# Three-decibel limit of the broadband resistive mixer

A positive conductance, pumped periodically and terminated alike at signal and image, delivers to the intermediate frequency (IF) at most half of the available signal power. This page proves the bound under stated premises and shows how the loss of a cold-transistor mixer approaches it.

## Premises and conventions

The transistor has no drain bias. The local oscillator (LO) on its gate varies the drain–source conductance $g(t)\ge 0$ at angular frequency $\omega_p$. The conductance is memoryless, and the signal is too weak to alter it. With a time origin about which $g$ is even,

$$g(t)=\sum_n g_n e^{jn\omega_p t},\qquad g_n=g_{-n}\ \text{real}.$$

Small-signal components lie at $\omega_0+n\omega_p$, with $0<\omega_0<\omega_p/2$. Index $0$ is the IF, $+1$ the signal and $-1$ the image; the negative frequency at $-1$ means that $V_{-1}$ is the conjugate of the usual image phasor. Phasors are peak values, and $I_m=\sum_n g_{m-n}V_n$.

A finite set of sidebands, symmetric about $n=0$, has real terminations $G_n=G_{-n}>0$. All other sidebands are short-circuited. The conversion loss $L$ is the available signal power divided by the power delivered to the IF load.

## Why the limit is a factor of two

Let $Y_{mn}=g_{m-n}$. The mean power absorbed by the conductance is

$$\langle g v^2\rangle=\tfrac12\sum_{m,n}V_m^*Y_{mn}V_n\ge 0,$$

so the real symmetric matrix $Y$ has no negative eigenvalue. With $G=\mathrm{diag}(G_n)$ and $\hat y=G^{-1/2}YG^{-1/2}$, the scattering matrix is

$$S=(1-\hat y)(1+\hat y)^{-1}.$$

Each eigenvalue $\lambda\ge0$ of $\hat y$ gives an eigenvalue $(1-\lambda)/(1+\lambda)$ of $S$, whose magnitude is at most one. Three steps follow:

1. Power entering at the IF obeys $S_{1,0}^2+S_{-1,0}^2\le 1$.
2. Exchanging $n$ and $-n$ leaves $Y$ and $G$ unchanged, so $S_{1,0}=S_{-1,0}$ and $S_{1,0}^2\le\tfrac12$.
3. $S$ is symmetric, so $S_{0,1}=S_{1,0}$.

Therefore

$$\boxed{L=\frac{1}{S_{0,1}^2}\ge 2}$$

or 3.01 dB. The symmetry of the higher-sideband terminations is part of the premises, because step 2 uses it.

## Dimensional analysis

Take a rectangular waveform: $g=g_\text{on}$ for a fraction $d$ of the LO period and $g=g_\text{off}<g_\text{on}$ for the rest. With source conductance $G_s$ at signal and image, load $G_L$ at the IF and the other sidebands shorted, the loss can depend on

$$d,\quad \frac{g_\text{off}}{g_\text{on}},\quad \frac{G_s}{g_\text{on}},\quad \frac{G_L}{g_\text{on}}.$$

The conversion equations contain no time scale, so frequency drops out. It returns when a capacitance $C$ is added, through $\omega_0C/g_\text{on}$ and $\omega_0/\omega_p$.

Define $\Delta g=g_\text{on}-g_\text{off}$ and $\rho=g_\text{off}/\Delta g$. Integration over the pulse gives

$$\frac{g_0}{\Delta g}=d+\rho,\qquad \frac{g_1}{\Delta g}=s_1=\frac{\sin\pi d}{\pi},\qquad \frac{g_2}{\Delta g}=s_2=\frac{\sin2\pi d}{2\pi}.$$

## Loss with three sidebands

The even combination $(V_1+V_{-1})/\sqrt2$ couples to the IF; the odd combination does not. The even mode and the IF form a two-port

$$\begin{pmatrix}a&c\\c&b\end{pmatrix},\qquad a=g_0+g_2,\quad b=g_0,\quad c=\sqrt2\,g_1.$$

Let

$$k=\frac{c^2}{ab}=\frac{2s_1^2}{(d+\rho)(d+\rho+s_2)},\qquad y=\frac{G_s}{a}.$$

A source at the signal frequency puts half of its available power into the even mode. The output conductance at the IF is $b[1-k/(1+y)]$. Matching $G_L$ to it gives the even-mode gain $ky/[(1+y)(1-k+y)]$, and hence

$$L=\frac2k\left(y+\frac{1-k}{y}+2-k\right).$$

The minimum lies at $y=\delta$, where $\delta=\sqrt{1-k}$:

$$L_\text{min}=2\,\frac{1+\delta}{1-\delta},\qquad G_s=a\delta,\qquad G_L=b\delta.$$

The approach to the limit is thus governed by one number, $\delta$.

## Regimes and crossovers

### Source conductance

At fixed $k$, and with the IF load rematched each time:

- For small $y$, $L\simeq 2(1-k)/(ky)$, with leading correction $2(2-k)/k$.
- For large $y$, $L\simeq 2y/k$, with the same leading correction.
- The constant term equals the first of these at $y=(1-k)/(2-k)$ and the second at $y=2-k$. Between these crossovers it is the largest of the three terms.

### Duty cycle without leakage

Set $\rho=0$ and $x=\pi d$. For small $x$,

$$k=\frac{2\sin^2x}{x(x+\sin x\cos x)}=1-\frac{x^4}{45}+O(x^6),$$

so

$$\delta\simeq\frac{\pi^2d^2}{3\sqrt5},\qquad L_\text{min}\simeq2+\frac{4\pi^2d^2}{3\sqrt5}.$$

Short pulses approach the bound, but the terminations they require scale as $d^3$:

$$G_s\simeq\frac{2\pi^2d^3}{3\sqrt5}\,g_\text{on},\qquad G_L\simeq\tfrac12G_s.$$

At the other end let $q=1-d\ll1$. Then $k\simeq2q^2(1+3q)$ and

$$L_\text{min}\simeq\frac{4}{q^2}(1-3q).$$

As a crossover take the duty cycle at which the loss is twice its lower bound, $L_\text{min}=4$. This requires $k=8/9$ and gives $d=$ 0.442.

### Leakage

For $\rho\ll d\ll1$, expanding the denominator of $k$ adds a term to the previous result:

$$\delta^2\simeq\frac{\pi^4d^4}{45}+\frac{3\rho}{2d}.$$

The two terms are equal at $\rho_\times=2\pi^4d^5/135$. Below it the pulse-width term is the larger; above it the leakage term is. Minimizing the sum over $d$ gives

$$d_\text{opt}\simeq\left(\frac{135\rho}{8\pi^4}\right)^{1/5},\qquad \delta_\text{opt}\simeq\frac{\pi^2d_\text{opt}^2}{3}\propto\rho^{2/5}.$$

A tenfold reduction of $\rho$ therefore reduces the optimum $\delta$ by a factor 2.51, within this expansion.

For $\rho\gg1$ the waveform is weakly modulated and

$$L_\text{min}\simeq\frac{4\rho^2}{s_1^2}\left(1+\frac{2d+s_2}{\rho}\right).$$

The correction equals the leading term at $\rho=2d+s_2$, which marks the crossover on this side.

### Capacitance and IF

Let a shunt capacitance $C$ be tuned by an inductor to resonance at $\omega_p$. An ideal diplexer confines the inductor to the signal and image band. The tank susceptance is $C(\omega-\omega_p^2/\omega)$. To first order in $\omega_0/\omega_p$ it is $+2\omega_0C$ at the signal and $-2\omega_0C$ at the positive image frequency. Conjugation at index $-1$ reverses the latter sign, so both sidebands see the same $B=2\omega_0C$ and the even–odd separation survives.

With the IF susceptance tuned out, the load rematched, $G_s=a\delta$ and $\eta=B/a$,

$$L=L_\text{min}+\frac{2\eta^2}{k\delta}.$$

For small $\eta$ the added term is a quadratic correction. For large $\eta$ it leads and $L_\text{min}$ is the correction; the two are equal at $\eta=\sqrt\delta\,(1+\delta)$. The added term equals the excess $L_\text{min}-2$ at

$$\eta_\times=\delta\sqrt{2(1+\delta)}.$$

## Numbers for a cold-transistor model

The signal is at 60 GHz and the IF at 1 GHz, which puts the LO at 59 GHz and the image at 58 GHz. The InP-based transistor is represented by a model with assumed $g_\text{on}=$ 100 mS, $g_\text{off}=$ 0.1 mS, $d=$ 0.25 and $C/g_\text{on}=$ 1 ps. The results belong to this model.

| Quantity | Value |
|---|---:|
| $\delta$ from the full $k$ | 0.126 |
| $\delta$ from the small-$d$, small-$\rho$ expansion | 0.120 |
| Minimum loss for $B=0$ | 4.11 dB |
| Optimum source resistance $1/G_s$ | 194 Ω |
| Optimum IF load resistance $1/G_L$ | 317 Ω |
| Loss including $B=2\omega_0C$ | 4.13 dB |
| IF at which $\eta=\eta_\times$ | 6.15 GHz |

The leakage parameter is $\rho=$ 0.00100, below the crossover $\rho_\times=$ 0.00141: in the expansion, pulse width contributes more to $\delta^2$ than leakage. If the terminations are free to follow and $B=0$, the full formula has its minimum at $d=$ 0.173, with a loss of 3.92 dB. The fifth-root law gives $d=$ 0.177.

Now fix the source at 20 mS for both signal and image, again with $B=0$. At the assumed duty cycle $y=$ 0.488, between the two source crossovers, and the loss is 4.94 dB. For short pulses $a$ falls in proportion to $d$ when leakage is small, so a fixed source raises $y$. This opposes the benefit of a smaller $\delta$. The resulting optimum is $d=$ 0.270, with 4.93 dB.

Without leakage, the loss at optimum terminations falls steadily towards the bound as the pulses shorten, whereas with leakage it passes through a minimum and rises again. The curves show $L$ against $d$ for $B=0$ and $g_\text{on}=$ 100 mS, with $g_\text{off}=$ 0.1 mS where leakage is included and the IF load rematched at each $d$. With the source fixed at 20 mS, the rise towards short pulses is much steeper and the minimum lies at a longer pulse.

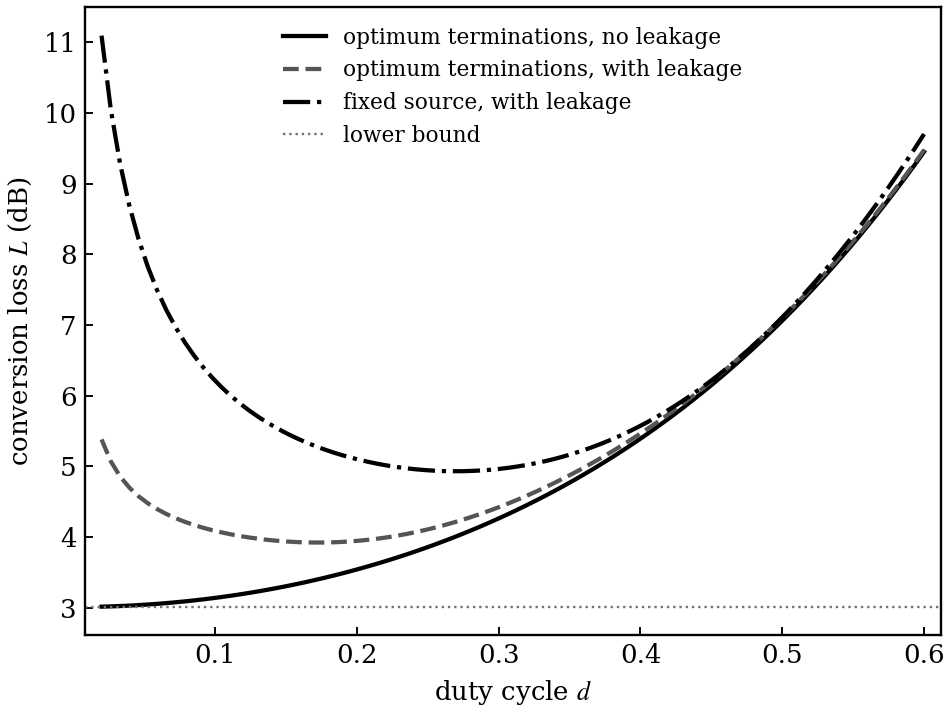

## Where the other half goes

At the optimum terminations and $B=0$ the even mode is matched. The odd mode sees the conductance $g_0-g_2$ and has reflection coefficient

$$\Gamma_o=\frac{G_s-(g_0-g_2)}{G_s+(g_0-g_2)}.$$

The reflected amplitude at the signal port is $\Gamma_o/2$ times the incident one, and the amplitude leaving at the image port is $-\Gamma_o/2$ times it. For the model, the signal return loss is 17.1 dB. Minimum conversion loss and zero signal reflection are therefore different conditions.

For $\rho=0$ and $d\to0$, $(g_0-g_2)/G_s\to\sqrt5$. The available signal power then divides as follows:

- half goes to the IF load;
- 3.65 % returns to the signal termination;
- 3.65 % goes to the image termination;
- 42.7 % is absorbed in the pumped conductance.

In this limit the even half reaches the IF completely, while the odd half is divided between reflection and absorption.